## Fringing image of charge trapped beside a cell: limits and scaling

### Model and closed form

The channel is a grounded conducting plane at $y=0$ and the gate a grounded conducting plane at $y=H$. The permittivity $\varepsilon$ between them is uniform. A line charge $\lambda$ per unit length lies at $x=0$, $y=d$, with $0<d<H$. The induced density $\sigma(x)$ is the charge per area on the channel surface that faces the gate.

The modes $\sin(n\pi y/H)$ vanish on both planes. Matching the jump of the lateral field at $x=0$ to the line charge gives

$$\phi=\frac{\lambda}{\pi\varepsilon}\sum_{n\ge1}\frac1n\sin\frac{n\pi d}{H}\,\sin\frac{n\pi y}{H}\,e^{-n\pi|x|/H}.$$

Set $u=\pi|x|/H$ and $\theta=\pi d/H$. With $\sigma=-\varepsilon\,\partial_y\phi$ at $y=0$, the sum is geometric for $u>0$:

$$\sigma=-\frac{\lambda}{H}\sum_{n\ge1}\sin(n\theta)\,e^{-nu}=-\frac{\lambda}{2H}\,\frac{\sin\theta}{\cosh u-\cos\theta}.$$

The closed form extends continuously to $u=0$. Its integral over $x$ is $-\lambda(1-d/H)$; the gate carries the remaining $-\lambda d/H$.

### Dimensional analysis

The problem is linear, so $\phi\propto\lambda/\varepsilon$, and $\varepsilon$ cancels in $\sigma$. The remaining quantities allow the form

$$\sigma=-\frac{\lambda}{H}\,G\!\left(\frac{|x|}{H},\frac dH\right),\qquad G=\frac{\sin\theta}{2(\cosh u-\cos\theta)}.$$

Multiplying every length by $s$ at fixed $\lambda$ multiplies $\sigma$ by $1/s$ and leaves the charge on a correspondingly scaled channel segment unchanged.

### Lateral distance

**Far field, $u\gg1$.** The first two modes give

$$\sigma=-\frac{\lambda}{H}\sin\theta\,e^{-u}\left[1+2\cos\theta\,e^{-u}+O(e^{-2u})\right].$$

The decay length is $H/\pi$. The first correction changes sign at $d=H/2$.

**Near field, $u\ll2\sin(\theta/2)$.** Expansion of the hyperbolic cosine gives

$$\sigma=-\frac{\lambda}{2H}\cot\frac\theta2\left[1-\frac{u^2}{4\sin^2(\theta/2)}+\dots\right].$$

The density falls to half its central value where $\cosh u-1=1-\cos\theta$, hence at

$$x_{1/2}=\frac{2H}{\pi}\,\operatorname{arsinh}\!\left(\sin\frac{\pi d}{2H}\right),$$

which tends to $d$ for $d\ll H$.

### Height of the charge

**Close to the channel.** For $d\ll H$ and $d\ll|x|$, with $C=\cosh u-1$,

$$\sigma=-\frac{\lambda\theta}{2HC}\left[1-\theta^2\left(\frac16+\frac1{2C}\right)+\dots\right].$$

**Close to the gate.** Let $h=H-d$, $\beta=\pi h/H\ll1$ and $D=\cosh u+1$. Then

$$\sigma=-\frac{\lambda\beta}{2HD}\left[1-\beta^2\left(\frac16-\frac1{2D}\right)+\dots\right].$$

Both limits are linear in the distance to the nearer plane. Between them, at fixed $x\ne0$, setting $\partial\sigma/\partial\theta=0$ gives $\cos\theta\cosh u=1$. The height of strongest coupling and the density there are

$$d_*=\frac H\pi\arccos\frac1{\cosh u},\qquad |\sigma|_{\max}=\frac{|\lambda|}{2H\sinh u}.$$

Thus $d_*\to|x|$ for $|x|\ll H$, and $d_*\to H/2$ for $|x|\gg H$.

### Height of the gate

**Distant gate.** Let $r^2=x^2+d^2$. For $H\gg r$, expansion of numerator and denominator to the next order gives

$$\sigma=-\frac{\lambda d}{\pi r^2}\left[1-\frac{\pi^2r^2}{12H^2}+\dots\right].$$

The leading term is the image of a line charge above a single plane. For $|x|\gg d$ it falls as $x^{-2}$.

**Gate approaching the charge.** Since $H>d$, the lower limit is $h=H-d\to0$ at fixed $d$ and $x$:

$$\sigma=-\frac{\lambda\pi h}{4d^2}\operatorname{sech}^2\!\frac{\pi x}{2d}\left[1+\frac hd\left(\frac{\pi|x|}{d}\tanh\frac{\pi|x|}{2d}-2\right)+\dots\right].$$

### Crossovers

The local decay exponent is

$$p=-\frac{d\ln|\sigma|}{d\ln|x|}=\frac{u\sinh u}{\cosh u-\cos\theta}.$$

For $d\to0$ at fixed $u$ it becomes $u\coth(u/2)$, which tends to 2 at small $u$ and to $u$ at large $u$. These two asymptotes meet at $u=2$. The crossovers are therefore

- from flat centre to power law: $|x|\approx d$;
- from power law to exponential: $|x|\approx2H/\pi$.

A power-law interval requires $d\ll2H/\pi$. At fixed $|x|\gg d$, the second crossover is a gate height $H_c=\pi|x|/2$.

### Charge and voltage at the neighbour

Let the neighbouring channel segment have width $w$ and centre $x=P$, with $w<2P$. Let $F$ be its induced charge per unit length divided by $-\lambda$. Integration gives

$$F=\frac1\pi\left[\arctan\!\left(\cot\frac\theta2\tanh\frac{\pi x}{2H}\right)\right]_{x=P-w/2}^{x=P+w/2}.$$

When both segment edges are in the far field,

$$F=\frac{2\sin\theta}{\pi}\sinh\frac{\pi w}{2H}\,e^{-\pi P/H}\left[1+2\cos\theta\cosh\frac{\pi w}{2H}\,e^{-\pi P/H}+\dots\right].$$

The width has two regimes in the leading term. For $w\ll2H/\pi$, the term is $(w/H)\sin\theta\,e^{-\pi P/H}$ times $1+\pi^2w^2/(24H^2)+\dots$. For $w\gg H/\pi$, it is $(\sin\theta/\pi)\,e^{-\pi(P-w/2)/H}$ times $1-e^{-\pi w/H}$, so the nearer edge sets the charge. The small-$w$ and large-$w$ forms have their crossover scale at $w\approx2H/\pi$, where the argument of the hyperbolic sine is one.

A potential $\Delta V$ on the gate plane adds $-\varepsilon\Delta V/H$ to the channel density. The value that cancels the mean induced density on the segment is

$$\Delta V=-\frac{\lambda HF}{\varepsilon w}.$$

Negative trapped charge requires a positive $\Delta V$. At fixed geometry $\Delta V$ is linear in $\lambda$ and in $1/\varepsilon$. If all lengths scale by $s$, it is unchanged at fixed $\lambda$. If instead the line represents a stripe of fixed areal charge whose width scales by $s$, then $\lambda\propto s$ and $\Delta V\propto s$.

### Numbers for a 20 nm pitch

The model cell array has pitch $P$ = 20 nm. Its assumed parameters are $d$ = 5 nm, $H$ = 15 nm, $w$ = 10 nm, relative permittivity 4, and one trapped electron per 1 nm of line, smeared into a uniform $\lambda$.

| Quantity | Value |
|---|---|
| Decay length $H/\pi$ | 4.77 nm |
| Half-width $x_{1/2}$ | 4.60 nm |
| Power-law to exponential scale $2H/\pi$ | 9.55 nm |
| Local exponent $p$ at $x=P$ | 4.25 |
| Height of strongest coupling $d_*$ at $x=P$ | 7.36 nm |
| Neighbour fraction $F$ | 0.0107 |
| First relative correction to $F$ | 0.0243 |
| Compensating voltage $\Delta V$ | 72.6 mV |

The scales $d$ and $2H/\pi$ differ by a factor of 1.91, so this geometry does not satisfy the condition $d\ll2H/\pi$ for a power-law interval. In the leading far-field form, reducing $P$ by 3.31 nm at fixed $d$, $H$ and $w$ doubles $F$.

Varying $H$ alone moves the neighbour through the crossover at $H_c$ = 31.4 nm. For the assumed gate heights 10, 15, 30 and 60 nm, the table gives $-P\sigma(P)/\lambda$ from the closed form, the leading exponential and the distant-gate form with its first correction.

| $H$ (nm) | Closed form | Exponential | Corrected distant gate |
|---|---|---|---|
| 10 | 0.00373 | 0.00373 | −0.187 |
| 15 | 0.0178 | 0.0175 | −0.0415 |
| 30 | 0.0512 | 0.0410 | 0.0458 |
| 60 | 0.0680 | 0.0303 | 0.0676 |

At $H$ = 15 nm the exponential is the closer of the two approximations; at $H$ = 60 nm the corrected distant-gate form is the closer. The law $e^{-\pi P/H}$ thus describes the neighbour when $\pi P/H\gg1$, while a distant gate leaves the algebraic image of a single plane.

Compared with the closed form, the leading exponential is accurate for a low gate and the corrected distant-gate form for a high one. The plot shows $-P\sigma(P)/\lambda$ from all three against $H$, at fixed $P$ = 20 nm and $d$ = 5 nm, with the crossover scale $H_c$ marked. As $H$ increases, the exponential passes through a maximum and falls away from the closed form, while the distant-gate form rises from negative values to join it.

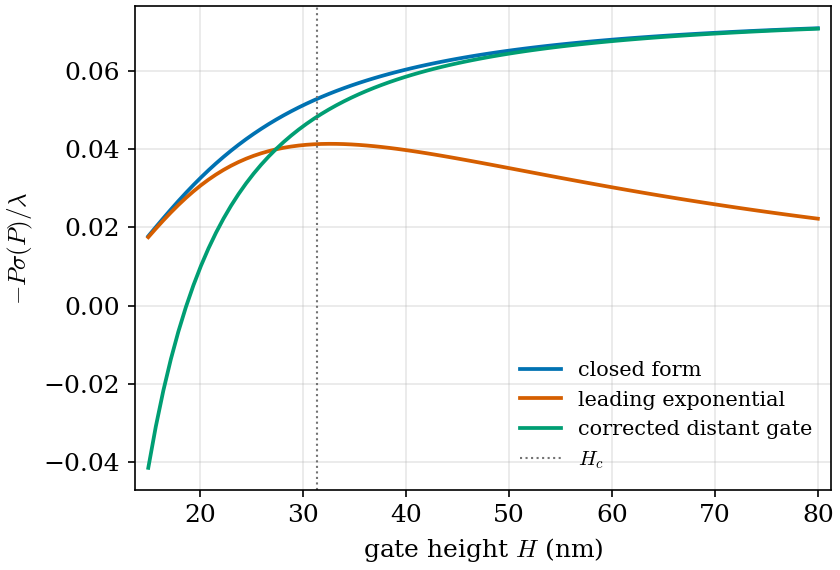

